# Where $8\pi AR$ is good enough for a Bloch point

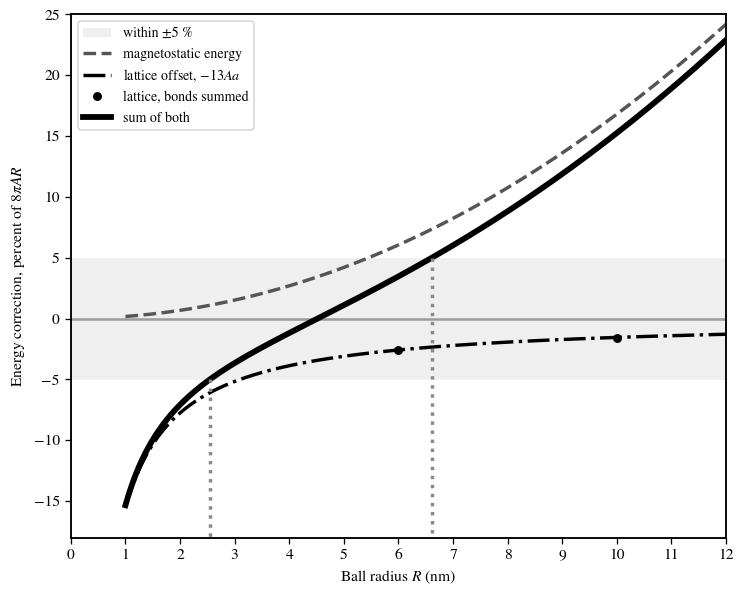

In a hedgehog Bloch point, all spins point away from one centre. In a ball of radius $R$ its exchange energy is $8\pi AR$, where $A$ is the exchange stiffness. This continuum formula ignores the atomic lattice and the magnetostatic energy. The curves show what each would add, calculated for $A=9$ pJ/m, magnetization 380 kA/m and a model cubic lattice of spacing $a=0.3$ nm, roughly in the regime of FeGe.

1. **The thick curve is inside the grey band between the dotted lines.** They stand at about 2.5 and 6.6 nm. Within this range, the two corrections together change the formula's energy by no more than 5 %.

2. **The dashed curve sets the upper end.** Follow it from 6 to 12 nm: it rises from about 6 to 24 %, fourfold for a doubled radius. Magnetostatic energy grows with the ball's volume, as $R^3$, and exchange energy only as $R$, so their ratio grows as $R^2$.

3. **The dash-dotted curve sets the lower end.** The lattice lowers the energy by a nearly fixed amount, about $13Aa$, which weighs more when the total is small. The two dots, from sums over atomic bonds, support this: percentage times radius gives $2.6\times6\approx16$ and $1.6\times10=16$. To the left of 6 nm there are no dots, so the lower limit relies on the offset staying constant in smaller balls.

4. **The thick curve crosses zero inside the range.** Go straight up and down from that crossing to the other two curves. Each is about 3.5 % from zero, on opposite sides. The formula is exact here because two omissions cancel, not because both are negligible.

5. **The cancellation widens the range at both ends.** Find where the dashed curve leaves the band, then where the dash-dotted one enters it. Between those radii each correction is below 5 % by itself, and this interval is clearly narrower than the one between the dotted lines.

6. **Adding only the magnetostatic energy helps large balls and harms small ones.** The remaining error is then the dash-dotted curve. It stays in the band all the way to 12 nm, so the upper limit disappears from the plotted range. But at 2.8 nm it is still below the band, while the thick curve is already inside. Including one true correction there removes the partner that was hiding the other.

For these material values, use $8\pi AR$ alone from about 2.5 to 6.6 nm if 5 % is acceptable. This holds for spins fixed in the hedgehog pattern, without anisotropy; spins free to relax could shift the energy further.